PENETRATION LENGTH OF RADICALS LOST AT THE WALL OF A PORE

Result. Radicals enter a long cylindrical pore of radius r and are lost at its wall with a small probability g per strike. For g → 0 at fixed x/L the steady density at depth x is

n(x) = n₀ exp(−x/L), L = 2r/√(3g).

At fixed g, neither temperature nor radical mass enters L.

1. Premises and conventions

(a) The pore is a straight circular cylinder occupying x > 0, with its mouth at x = 0 and no far end.

(b) Radicals do not collide with one another or with other gas. Each flight is a straight line from wall to wall (Knudsen regime).

(c) A radical that strikes the wall is lost with probability g. This probability does not depend on speed, angle, position or radical density. Lost radicals do not return.

(d) A surviving radical leaves from the point it struck, without delay and without memory of its arrival. Its direction follows the cosine law: the probability of solid angle dΩ at angle θ to the inward normal is cos θ dΩ/π. Its speed is independent of direction and has the distribution of the flux from a Maxwellian gas at the wall temperature T.

(e) The gas outside the mouth is Maxwellian at the same T, with radical density n₀. The state is steady, and the pore volume contains no source.

Notation. The radical mass is m and the mean speed is v̄ = √(8k_BT/(πm)). J(x) is the number of strikes per unit wall area and time. J₀ = n₀v̄/4 is the corresponding rate on a wall in contact with the outside gas. Angle brackets denote means over emitted radicals or over random walks built from their flights.

2. Statistics of one flight

Let α be the angle between the flight and the pore axis, 0 < α < π. Project the flight onto the cross-section and let β be the angle of the projection to the inward normal, −π/2 < β < π/2. Then

cos θ = sin α cos β, dΩ = sin α dα dβ,

and the cosine law becomes

p(α,β) dα dβ = (1/π) sin²α cos β dα dβ.

It is normalised, since ∫sin²α dα = π/2 and ∫cos β dβ = 2.

The projected flight is a chord of a circle, of length 2r cos β. The flight length ℓ and the axial step s are therefore

ℓ = 2r cos β / sin α, s = 2r cos β cos α / sin α.

The replacement α → π − α leaves p unchanged and reverses s. The density K(s) of axial steps is therefore even, and ⟨s⟩ = 0.

The mean-square step is

σ² ≡ ⟨s²⟩ = (4r²/π) ∫cos³β dβ ∫cos²α dα
= (4r²/π) (4/3) (π/2)
= 8r²/3.

The mean flight length is

⟨ℓ⟩ = (2r/π) ∫cos²β dβ ∫sin α dα
= (2r/π) (π/2) (2)
= 2r.

3. Balance of strikes

First replace the outside gas by an equivalent wall. Continue the cylinder to x < 0 and let this virtual wall emit J₀ per unit area according to (d). A uniform Maxwellian gas of density n₀ in a lossless cylinder has this emission. Radicals crossing x = 0 into the pore therefore have the same distribution in both descriptions.

The emission per unit area is thus

E(x′) = J₀ for x′ < 0,
E(x′) = (1 − g) J(x′) for x′ > 0.

A ring of width dx′ emits 2πr E(x′) dx′ radicals per unit time. A fraction K(x − x′) dx of them lands between x and x + dx. Summing over rings and dividing by the area 2πr dx gives

J(x) = J₀ ∫_{−∞}^{0} K(x − x′) dx′ + (1 − g) ∫_{0}^{∞} K(x − x′) J(x′) dx′.

Since K is even, this equation can be read as a random walk that starts at x and takes independent steps with density K. Let N be the number of the step that first carries the walk to negative position. Substitute the equation repeatedly into its own last term. Each landing inside the pore contributes a factor 1 − g, and the landing outside contributes J₀. After j substitutions the remainder is at most (1 − g)^j times the upper bound of J, so it vanishes as j → ∞ for bounded J. Hence

J(x)/J₀ = ⟨(1 − g)^(N−1)⟩.

Three consequences follow.

• J(x) ≤ J₀.

• J does not increase with x. For the same sequence of steps, a walk that starts deeper cannot leave earlier.

• J/J₀ depends on x/r and g. Speeds, and with them T and m, have dropped out before any small-g limit is taken.

4. The limit of small loss

Define L = σ/√(2g) and hold ξ = x/L > 0 fixed while g → 0.

Let S_i be the sum of the first i steps, counted positive towards the mouth. The walk leaves when S_i first exceeds x. Rescale it as

B_g(t) = (√g/σ) S_i, with i the integer part of t/g.

The steps are independent and identically distributed, with zero mean and finite variance σ². By Donsker's theorem, B_g tends in distribution to standard Brownian motion B(t), whose variance is t.

The exit level in the rescaled variable is

a = √g x/σ = √g ξL/σ = ξ/√2.

Let T_a be the time at which B first reaches a. With probability one, Brownian motion exceeds a level immediately after first reaching it. The first-passage time is therefore continuous at almost every Brownian path, and gN → T_a in distribution.

Next write

(1 − g)^(N−1) = exp[(N − 1) ln(1 − g)].

Since ln(1 − g)/g → −1, the right side tends in distribution to exp(−T_a). It lies between 0 and 1, so its mean converges as well:

J(x)/J₀ → ⟨exp(−T_a)⟩.

To evaluate this mean, consider M(t) = exp(√2 B(t) − t). B(t) is Gaussian with variance t, so ⟨exp(√2 B(t))⟩ = exp(t) and ⟨M(t)⟩ = 1. Because Brownian increments are independent, the same calculation from any earlier time shows that M is a martingale. Up to T_a it is bounded by exp(√2 a), and T_a is finite with probability one. Optional stopping then gives

1 = ⟨M(T_a)⟩ = exp(√2 a) ⟨exp(−T_a)⟩.

With √2 a = ξ,

J(x)/J₀ → exp(−ξ) = exp(−x/L).

Inserting σ² = 8r²/3 from section 2,

L² = σ²/(2g) = 4r²/(3g), L = 2r/√(3g).

5. From strike rate to density

Take a point at depth x and trace a direction of flight backwards. Unless the direction is parallel to the axis, the line meets the wall at some depth x′ with x′ − x finite. Free flight preserves the phase-space density along this line. By (d), for x′ > 0 that density is

f(v) = (1 − g) [J(x′)/J₀] f₀(v),

where f₀ is the Maxwellian distribution of density n₀.

As g → 0 at fixed ξ > 0, L grows without bound. For each fixed direction, x′/L therefore tends to ξ and x′ becomes positive. The functions J/J₀ are monotone in ξ and converge to a continuous function, so they converge uniformly on every finite interval of ξ > 0. Thus J(x′)/J₀ → exp(−ξ), and

f(v) → exp(−ξ) f₀(v)

for every direction not parallel to the axis. The excluded directions have zero solid angle. Since f ≤ f₀, dominated convergence permits integration over velocity:

n(x)/n₀ → exp(−x/L).

The limit is the same at every point of the cross-section.

6. The same result as diffusion with loss

Emitted radicals have the speed distribution v F(v)/v̄, where F is the Maxwellian speed distribution of the gas. Therefore

⟨1/v⟩ = ∫ (1/v) [v F(v)/v̄] dv = 1/v̄.

Speed and direction are independent, so the mean flight time is

τ = ⟨ℓ⟩⟨1/v⟩ = 2r/v̄.

Without loss, i flights give a mean-square axial displacement iσ² in a mean time iτ. Define the diffusivity D as half the ratio of these quantities:

D = σ²/(2τ) = (8r²/3) v̄/(4r) = (2/3) r v̄.

This is the Knudsen diffusivity of a long cylinder.

The loss rate per radical follows from the wall flux n v̄/4, the wall area 2πr per unit length and the pore volume πr² per unit length:

k = g (v̄/4) (2πr)/(πr²) = g v̄/(2r) = g/τ.

The steady balance between diffusion and loss is

D d²n/dx² = k n.

With n(0) = n₀ and n bounded as x → ∞, its solution is n₀ exp(−x/L), where

L = √(D/k) = √[(2rv̄/3) (2r/(gv̄))] = 2r/√(3g).

This agrees with section 4. A faster radical diffuses faster and strikes the wall more often in the same proportion, so v̄ cancels. If g itself varies with T, L varies through g.

7. Why x/L is held fixed

Some radicals reach depth x directly from the mouth. The term N = 1 in section 3 gives the lower bound

J(x)/J₀ ≥ P(s > x).

For x ≫ r, the condition s > x requires a small angle, α < 2r cos β/x to leading order. With sin²α ≈ α²,

P(s > x) ≈ (1/π) ∫ cos β (1/3) (2r cos β/x)³ dβ
= (8r³/(3πx³)) ∫cos⁴β dβ
= (8r³/(3πx³)) (3π/8)
= (r/x)³.

At fixed g this power law exceeds exp(−x/L) once x is large enough. The exponential is therefore not the asymptotic law for x → ∞ at fixed g. At fixed ξ, in contrast, the direct contribution is (r/(ξL))³. It is proportional to g^(3/2) and vanishes as g → 0, in accord with section 4.

The direct contribution falls below the exponential at first but overtakes it at x ≈ 180 r. The plot shows exp(−x/L) and the leading-order direct term (r/x)³ against x/r, with g fixed at 0.01.

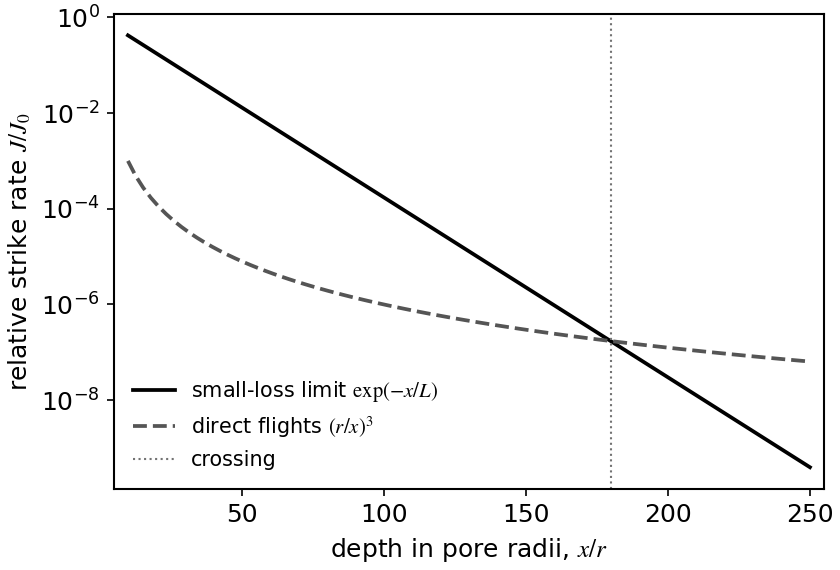

8. Numerical illustration: fluorine atoms in an organosilicate pore

Model the pore as a cylinder with r = 2 nm and g = 0.01, both given. The leading small-g formula yields

L = 2r/√(3g) = 23.1 nm,

or 11.5 pore radii. The leading small-g density n₀ exp(−x/L) falls to one tenth of n₀ at

x = L ln 10 = 53.2 nm.

The cancellation of speed can be followed explicitly with m = 18.998 amu.

At T = 300 K:
v̄ = 578 m/s
D = 0.00771 cm²/s
k = 1.45 × 10⁹ s⁻¹
√(D/k) = 23.1 nm

At T = 600 K, with g unchanged:
v̄ = 818 m/s
D = 0.0109 cm²/s
k = 2.04 × 10⁹ s⁻¹
√(D/k) = 23.1 nm

D and k both rise by the factor 1.41, and the penetration length stays at 23.1 nm.